IN-PLANE HYPERBOLIC α-MoO3: RESONANCE CONE AND NEGATIVE RAY REFRACTION

PROBLEM

α-MoO3 is represented by a lossless, nonmagnetic, uniaxial model crystal. All its material parameters are assumed, so the results are the model's.

Axes: z (optic axis) and x span the layer plane; y is the layer normal. Relative permittivities: ε_z along z, ε⊥ along x and y. In-plane hyperbolicity means ε⊥ε_z < 0.

Conventions: SI units; fields vary as exp[i(k·r − ωt)]; k⊥ and r⊥ are the components perpendicular to z; k0 = ω/c; ν = ω/(2πc) is the wavenumber.

Assumed parameters
• ε⊥ = 5, independent of frequency
• ε_z(ν) = ε∞(ν_L² − ν²)/(ν_T² − ν²), with ε∞ = 4, ν_T = 800 cm⁻¹, ν_L = 950 cm⁻¹
• cutoff k⊥ < K for the mode count, K = 0.1 nm⁻¹

Given conditions
• ν = 900 cm⁻¹
• a point dipole along z inside the crystal, observed at height h = 50 nm above it
• a p-polarised ray from vacuum, incident at θ_i = 40° on a basal face (normal z, an edge face of the layered crystal); plane of incidence xz

Find
(a) the extraordinary wave-vector surface;
(b) the direction of energy flow at large k;
(c) where the quasistatic dipole potential diverges;
(d) the density of extraordinary states at large K;
(e) the refracted ray and its lateral displacement at depth d = 500 nm.

SOLUTION

(a) Wave-vector surface

Take k = (k_x, 0, k_z) and H = (0, H, 0). Maxwell's equation k×H = −ωD gives

E_x = k_z H/(ωε0ε⊥), E_z = −k_x H/(ωε0ε_z).

Insert these in k×E = ωμ0H, whose y component is k_z E_x − k_x E_z = ωμ0H:

k_x²/ε_z + k_z²/ε⊥ = ω²/c².

Rotational symmetry about z replaces k_x by k⊥:

k⊥²/ε_z + k_z²/ε⊥ = k0².  (1)

Numbers:
ε_z = 4 × (950² − 900²)/(800² − 900²) = −2.18
k0 = 2πν = 5.65 × 10⁵ m⁻¹
ω = ck0 = 1.70 × 10¹⁴ rad/s

Since ε_z < 0 < ε⊥, (1) reads k_z² = ε⊥(k0² + k⊥²/|ε_z|). Every real k⊥ has two real k_z, of opposite sign. The surface is an open hyperboloid of two sheets, with |k_z| ≥ √ε⊥ k0.

(b) Energy flow at large k

The time-averaged Poynting vector ½Re(E×H*) is

S = |H|²/(2ωε0) · (k_x/ε_z, 0, k_z/ε⊥).  (2)

Hence S⊥/S_z = (ε⊥/ε_z)(k⊥/k_z). For k ≫ k0 the right side of (1) drops out, leaving k⊥²/k_z² = −ε_z/ε⊥. Therefore (S⊥/S_z)² → −ε⊥/ε_z, and energy flows on a cone at angle θ_c from the axis:

tan θ_c = √(−ε⊥/ε_z) ≡ τ.  (3)

Numbers: τ = √(5/2.18) = 1.52, so θ_c = 56.6°. At height h the cone has radius hτ = 50 nm × 1.52 = 75.8 nm.

(c) Dipole potential

Premise: quasistatic fields, E = −∇φ. Here k0h = 0.0283. Away from the source ∇·(ε∇φ) = 0, or

ε⊥(∂²φ/∂x² + ∂²φ/∂y²) + ε_z ∂²φ/∂z² = 0.

For positive permittivities, scaling x and y by 1/√ε⊥ and z by 1/√ε_z turns this into Laplace's equation. A point charge then has φ ∝ 1/R, with

R² = r⊥²/ε⊥ + z²/ε_z.

A dipole along z has the potential

φ_d ∝ −∂(1/R)/∂z = z/(ε_z R³).

Continue ε_z to its negative value with a small positive imaginary part, then let that part vanish. The magnitude diverges where R² = 0 with z ≠ 0:

r⊥/|z| = √(−ε⊥/ε_z) = tan θ_c.

This is the cone of (3). At fixed height let ρ = r⊥/(hτ). Then R² = (h²/ε_z)(1 − ρ²), and relative to the axis

|φ_d(ρ)/φ_d(0)| = |1 − ρ²|^(−3/2).

At ρ = 0.99, that is r⊥ = 75.0 nm, the ratio is 356.

(d) Density of states

With τ from (3), surface (1) is k_z² = ε⊥ω²/c² + τ²k⊥². Differentiate at fixed k⊥, with τ′ = dτ/dω:

∂k_z/∂ω = (ε⊥ω/c² + ττ′k⊥²)/k_z, for k_z > 0.

From the model for ε_z,

τ² = (ε⊥/ε∞)(ν² − ν_T²)/(ν_L² − ν²),
dτ/dν = τν(ν_L² − ν_T²)/[(ν_L² − ν²)(ν² − ν_T²)] > 0.

So ∂k_z/∂ω > 0 and both sheets move outward as ω rises. Counting 1/(2π)³ states per unit volume of crystal and of k-space, the two sheets give

g(ω) = (2/(2π)³) ∫₀^K 2πk⊥ (∂k_z/∂ω) dk⊥.

At large k⊥, ∂k_z/∂ω → τ′k⊥. The leading term is

g ≈ K³τ′/(6π²).  (4)

The K³ law needs τ′ ≠ 0: the cone angle must change with frequency.

Numbers:
dτ/dν = 0.0228 cm
τ′ = (dτ/dν)/(2πc) = 1.21 × 10⁻¹³ s
g ≈ (1.00 × 10⁸ m⁻¹)³ × 1.21 × 10⁻¹³ s/(6π²) = 2.04 × 10⁹ s m⁻³

This counts states per m³ and per rad/s. Vacuum, with both polarisations, has ω²/(π²c³) = 108 s m⁻³. The ratio is 1.89 × 10⁷.

(e) Refraction at the basal face

The tangential component is conserved: k_x = k0 sin θ_i. From (1),

k_z = k0√[ε⊥(1 + sin²θ_i/|ε_z|)].

This is real for every θ_i. The transmitted wave must carry energy into the crystal, S_z > 0; by (2) with ε⊥ > 0 this selects k_z > 0. The ray angle θ_r, counted positive towards +x, follows from (2):

tan θ_r = S_x/S_z = −√ε⊥ sin θ_i/√[|ε_z|(|ε_z| + sin²θ_i)].  (5)

The sign is negative for all 0 < θ_i < 90°: the ray emerges on the same side of the normal as the incident ray. The wave vector keeps k_x > 0 and tilts to the other side.

Numbers:
k_x = 3.63 × 10⁵ m⁻¹, k_z = 1.38 × 10⁶ m⁻¹
wave-vector angle: arctan(k_x/k_z) = 14.8°
ray: tan θ_r = −0.605, θ_r = −31.2°
displacement at depth d: d tan θ_r = 500 nm × (−0.605) = −303 nm

The magnitude in (5) grows with sin θ_i. Its limit at grazing incidence is θ_r = −40.4°. If k_x/k0 replaces sin θ_i and grows without bound, as for evanescent incident waves, (5) tends to −tan θ_c: the ray reaches the resonance cone.

The angle from the normal, counted positive towards +x, is plotted for the ray and for the wave vector against k_x/k0, with ν = 900 cm⁻¹, ε⊥ = 5 and ε_z = −2.18 held fixed. The two lie on opposite sides of the normal for all k_x > 0. Beyond grazing incidence, k_x/k0 = 1, the ray angle continues towards −θ_c = −56.6°.

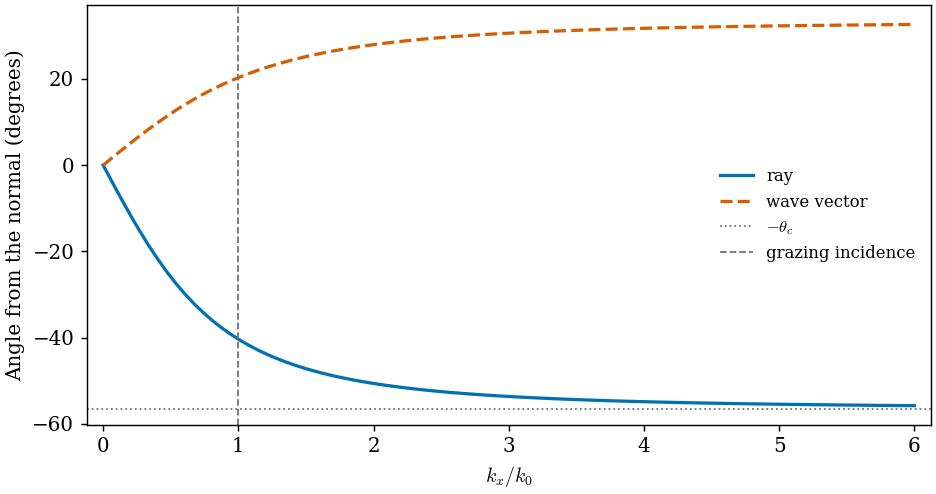

RESULTS

• Surface: open hyperboloid of two sheets, ε⊥ = 5, ε_z = −2.18
• Resonance cone: θ_c = 56.6° from the in-plane z axis
• Density of states: g ≈ 2.04 × 10⁹ s m⁻³, growing as K³
• Refracted ray: θ_r = −31.2° for θ_i = 40°